## Appendix: Recovering a local core potential from neighbour-cell integrals

### Problem and conventions

Three matrix elements of the local part of an effective core potential (ECP) are given, and the potential is to be found. Hartree atomic units are used throughout: lengths are in bohr, energies in hartree, and Gaussian exponents in inverse square bohr. The potential sits on one atom, taken as the origin, and has the form

$$U(r)=D\,r^{\,n-2}e^{-\zeta r^2},\qquad n\in\{1,2\},\quad \zeta>0 .$$

The unknowns are the power $n$, the exponent $\zeta$ and the amplitude $D$.

The crystal is a model of silicon: a diamond structure with an assumed cubic lattice parameter $a_c=$ 10 bohr. Its shortest lattice vector $\mathbf R$ has length $R=a_c/\sqrt2=$ 7.07 bohr and leads from the ECP atom to the equivalent atom in a neighbouring cell. The basis functions are unnormalised Gaussians,

$$f_l(\mathbf r)=r^lP_l(\cos\theta)\,e^{-\alpha r^2},\qquad g(\mathbf r)=e^{-\beta|\mathbf r-\mathbf R|^2},$$

where $P_l$ is a Legendre polynomial and $\theta$ is the angle between $\mathbf r$ and $\mathbf R$. The assumed exponents are $\alpha=$ 0.1 and $\beta=$ 0.1. The matrix elements are

$$V_l=\int f_l(\mathbf r)\,U(r)\,g(\mathbf r)\,d^3r .$$

Each is one summand, with one potential centre, of the lattice sum that forms a Bloch matrix element. The following values are made for this exercise and rounded as data are.

| $l$ | Function on the ECP atom | $V_l$ (hartree bohr$^{3+l}$) |
|---|---|---|
| 0 | s | 0.1497 |
| 1 | p, along $\mathbf R$ | 0.0747 |
| 2 | d, along $\mathbf R$ | 0.0436 |

Each value carries an independent relative standard error $\varepsilon=$ 0.5 %, rounding included. The lattice parameter and the basis exponents are taken as free of error.

### Angular reduction

Let two Gaussians with exponents $\alpha$ and $\beta$ be centred at $\mathbf A$ and $\mathbf B$, measured from the ECP atom. Expanding the squares gives

$$e^{-\alpha|\mathbf r-\mathbf A|^2-\beta|\mathbf r-\mathbf B|^2}=e^{-\alpha A^2-\beta B^2}\,e^{-(\alpha+\beta)r^2}\,e^{\mathbf k\cdot\mathbf r},\qquad \mathbf k=2(\alpha\mathbf A+\beta\mathbf B).$$

The factor $e^{-\zeta r^2}$ of the potential raises the total exponent to $a=\alpha+\beta+\zeta$. The last exponential is expanded about the ECP centre:

$$e^{\mathbf k\cdot\mathbf r}=4\pi\sum_{l=0}^{\infty}\sum_{m=-l}^{l} i_l(kr)\,Y_{lm}(\hat{\mathbf k})\,Y_{lm}^*(\hat{\mathbf r}),\qquad i_l(x)=\sqrt{\frac{\pi}{2x}}\,I_{l+1/2}(x),$$

with $I_\nu$ the modified Bessel function of the first kind and $Y_{lm}$ orthonormal spherical harmonics. Any polynomial prefactor of the Gaussians is a finite sum of terms $r^qY_{lm}(\hat{\mathbf r})$. For each such term, orthonormality leaves one member of the expansion:

$$\int r^{\,n-2+q}\,Y_{lm}(\hat{\mathbf r})\,e^{-ar^2+\mathbf k\cdot\mathbf r}\,d^3r=4\pi\,Y_{lm}(\hat{\mathbf k})\,Q_l^{\,n+q}(k,a),$$

$$Q_l^N(k,a)=\int_0^\infty r^Ne^{-ar^2}\,i_l(kr)\,dr .$$

In the present problem $\mathbf A=0$, $\mathbf B=\mathbf R$ and $q=l$. Hence $k=2\beta R=$ 1.41 per bohr. Since $\mathbf k$ is parallel to $\mathbf R$, the function $P_l(\cos\theta)$ is replaced by $P_l(1)=1$, and

$$V_l=4\pi D\,e^{-\beta R^2}\,Q_l^{\,l+n}(k,a). \tag{1}$$

### Closed radial form

The power series of the Bessel function gives

$$i_l(x)=\frac{\sqrt\pi}{2}\sum_{j=0}^{\infty}\frac{(x/2)^{l+2j}}{j!\,\Gamma(l+\tfrac32+j)} .$$

All terms are positive for $x>0$, so sum and integral may be interchanged. With $s=(N+l+1)/2>0$ and $a>0$, each term needs

$$\int_0^\infty r^{N+l+2j}e^{-ar^2}dr=\frac{\Gamma(s+j)}{2\,a^{s+j}} .$$

The ratios $\Gamma(s+j)/\Gamma(s)$ and $\Gamma(l+\tfrac32+j)/\Gamma(l+\tfrac32)$ are the coefficients of Kummer's function ${}_1F_1$. The sum is therefore

$$Q_l^N(k,a)=\frac{\sqrt\pi\,k^l\,\Gamma(s)}{2^{l+2}a^{s}\,\Gamma(l+\tfrac32)}\;{}_1F_1\!\left(s;\,l+\tfrac32;\,\frac{k^2}{4a}\right). \tag{2}$$

For $N=l+2$ the first two arguments coincide, and ${}_1F_1$ becomes an exponential:

$$Q_l^{\,l+2}(k,a)=\frac{\sqrt\pi\,k^l}{2^{l+2}a^{l+3/2}}\,e^{k^2/4a}. \tag{3}$$

By equation (1), this is the case $n=2$. For $n=1$ one has $N=l+1$ and $s=l+1$.

### One ratio fixes the exponent once $n$ is chosen

The ratio $\rho=V_1/V_0$ does not contain $D$. Its dependence on $a$ follows from $\partial Q_l^N/\partial a=-Q_l^{N+2}$. Define

$$m_l=\frac{Q_l^{\,l+n+2}}{Q_l^{\,l+n}}=-\frac{\partial\ln Q_l^{\,l+n}}{\partial a},\qquad\text{so that}\qquad \frac{\partial\ln\rho}{\partial a}=-(m_1-m_0). \tag{4}$$

The difference $m_1-m_0$ is positive. To see this, let $\langle\cdot\rangle$ be the average over $r>0$ with normalised weight proportional to $r^ne^{-ar^2}i_0(kr)$, and let

$$h(r)=r\,\frac{i_1(kr)}{i_0(kr)}=r\left(\coth kr-\frac1{kr}\right).$$

The bracket is positive, and its derivative with respect to $x=kr$ is $1/x^2-1/\sinh^2x>0$. Thus $h$ increases with $r$. Because $m_0=\langle r^2\rangle$ and $m_1=\langle r^2h\rangle/\langle h\rangle$,

$$m_1-m_0=\frac{\langle r^2h\rangle-\langle r^2\rangle\langle h\rangle}{\langle h\rangle}=\frac{\big\langle\!\big\langle (r^2-r'^2)\,(h(r)-h(r'))\big\rangle\!\big\rangle}{2\langle h\rangle}>0 ,$$

where the double average runs over two independent radii $r$ and $r'$ with the same weight. The ratio $\rho$ therefore falls strictly with $a$, and for a given $n$ at most one exponent reproduces the data.

For $n=2$, equation (3) gives $\rho=k/2a$, hence $a=k/2\rho$ and $\zeta=$ 1.22. For $n=1$, the equation

$$\frac{Q_1^{\,2}(k,a)}{Q_0^{\,1}(k,a)}=\frac{V_1}{V_0}$$

is solved numerically with equation (2). It gives $a=$ 1.004 and $\zeta=$ 0.804. Both exponents are positive, so the s and p data admit both powers. The d datum has to decide.

### The d datum fixes the power

With $a$ and $D$ taken from $V_0$ and $V_1$, each hypothesis predicts

$$V_2^{\rm pred}=V_0\,\frac{Q_2^{\,2+n}(k,a)}{Q_0^{\,n}(k,a)},\qquad t=\ln\frac{V_2}{V_2^{\rm pred}} .$$

Let $e_l=\delta\ln V_l$ be the small relative errors of the data. Equation (4) gives $e_1-e_0=-(m_1-m_0)\,\delta a$, so

$$\delta a=\frac{e_0-e_1}{m_1-m_0}. \tag{5}$$

The prediction shifts by $\delta\ln V_2^{\rm pred}=e_0-(m_2-m_0)\,\delta a$. Inserting equation (5) yields

$$\delta t=e_2-\lambda e_1+(\lambda-1)e_0,\qquad \lambda=\frac{m_2-m_0}{m_1-m_0},$$

$$\sigma_t=\varepsilon\sqrt{1+\lambda^2+(\lambda-1)^2}. \tag{6}$$

For $n=2$, equation (3) gives $m_l=(l+\tfrac32)/a+k^2/4a^2$, so $\lambda=2$ and $\sigma_t=\sqrt6\,\varepsilon$. The same equation gives $V_2^{\rm pred}=V_1^2/V_0$, a prediction without any free parameter. For $n=1$, the moments $m_l$ follow from equation (2) at the fitted $a$.

| Power | $V_2^{\rm pred}$ | $t$ | $\sigma_t$ | $\lvert t\rvert/\sigma_t$ |
|---|---|---|---|---|
| $n=1$ | 0.0432 | 0.0093 | 0.012 | 0.77 |
| $n=2$ | 0.0373 | 0.16 | 0.012 | 13 |

A hypothesis is rejected here if $|t|$ exceeds $5\sigma_t$. This rejects $n=2$. For $n=1$ the deviation is smaller than one standard error, and $n=1$ is retained.

$V_1$ is varied in the plot of $V_2^{\rm pred}$ for both powers, with $V_0=$ 0.1497 hartree bohr$^3$, $\alpha=$ 0.1 and $\beta=$ 0.1 per square bohr, and $R=$ 7.07 bohr held fixed and $\zeta$ refitted at each $V_1$. The point given by the data lies close to the curve for $n=1$ and clearly above the one for $n=2$.

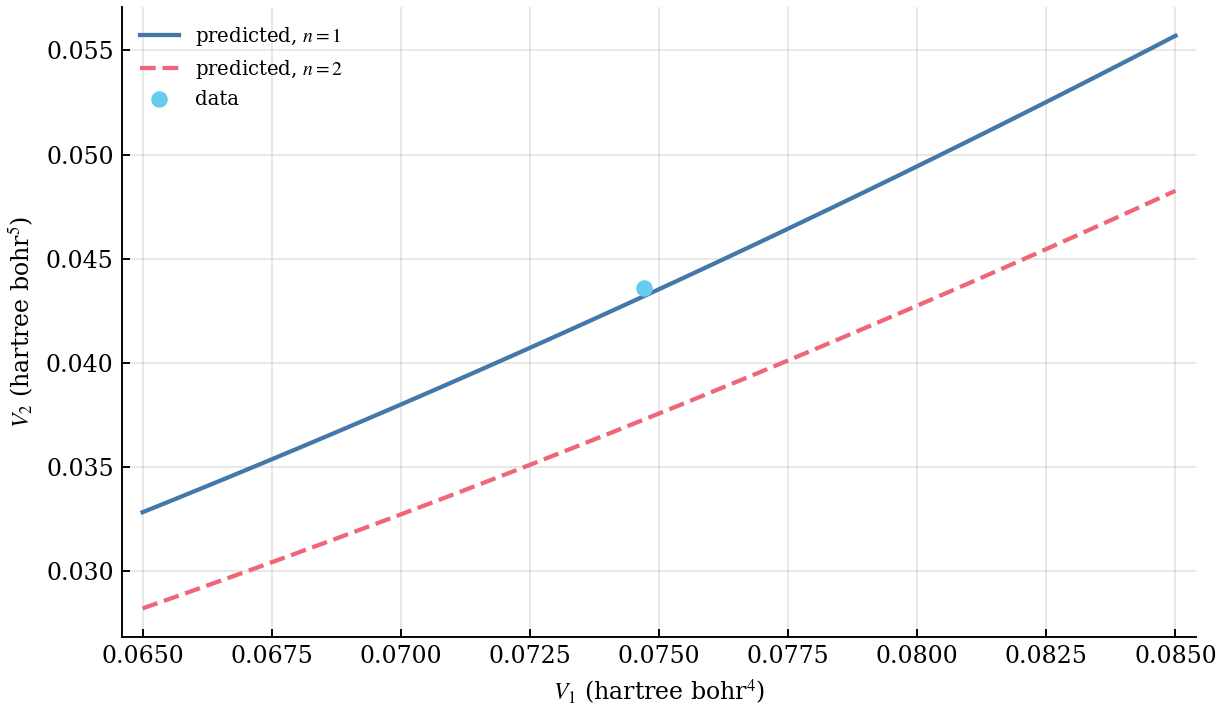

### Amplitude and propagated errors

Equation (1) with $l=0$ and $n=1$ gives the amplitude

$$D=\frac{V_0\,e^{\beta R^2}}{4\pi\,Q_0^{\,1}(k,a)} .$$

Since $\alpha$ and $\beta$ are fixed, $\delta\zeta=\delta a$. Equation (5) then gives

$$\sigma_\zeta=\frac{\sqrt2\,\varepsilon}{m_1-m_0}. \tag{7}$$

The amplitude inherits the error of $V_0$ directly and that of $\zeta$ through $Q_0^{\,1}$:

$$\delta\ln D=e_0+m_0\,\delta\zeta=(1+w)\,e_0-w\,e_1,\qquad w=\frac{m_0}{m_1-m_0},$$

$$\sigma_D=|D|\,\varepsilon\sqrt{(1+w)^2+w^2}. \tag{8}$$

Both parameters depend on the same two errors. Their covariance is $D\varepsilon^2(1+2w)/(m_1-m_0)$, and for $D>0$ their correlation coefficient is

$$c=\frac{1+2w}{\sqrt{2\,[(1+w)^2+w^2]}} .$$

At the solution $m_0=$ 1.35 and $m_1=$ 2.40 square bohr, so $w=$ 1.28 and $c=$ 0.963. 

The linear formulas can be compared with a repeated inversion. If $V_1$ alone is raised by the fraction $\varepsilon$, the new root changes $\zeta$ by −0.00473, while equation (5) gives −0.00475. If $V_0$ alone is raised by the same fraction, the repeated inversion changes $\ln D$ by 0.0114, while the linear formula gives 0.0114.

### Result

The inferred potential of the model crystal is

$$U(r)=\frac{D}{r}\,e^{-\zeta r^2},$$

with the following parameters and standard errors.

| Parameter | Value | Standard error | Unit |
|---|---|---|---|
| $n$ | 1 | – | – |
| $\zeta$ | 0.804 | 0.007 | bohr$^{-2}$ |
| $D$ | 2.52 | 0.03 | hartree bohr |

Direct quadrature of the defining integral over $r$ and $\cos\theta$, without the Bessel expansion, provides a check. With the inferred parameters it returns $V_0=$ 0.1497, $V_1=$ 0.07470 and $V_2=$ 0.04320 in the units of the data table. The first two reproduce the fitted data, and the third reproduces the prediction for $n=1$.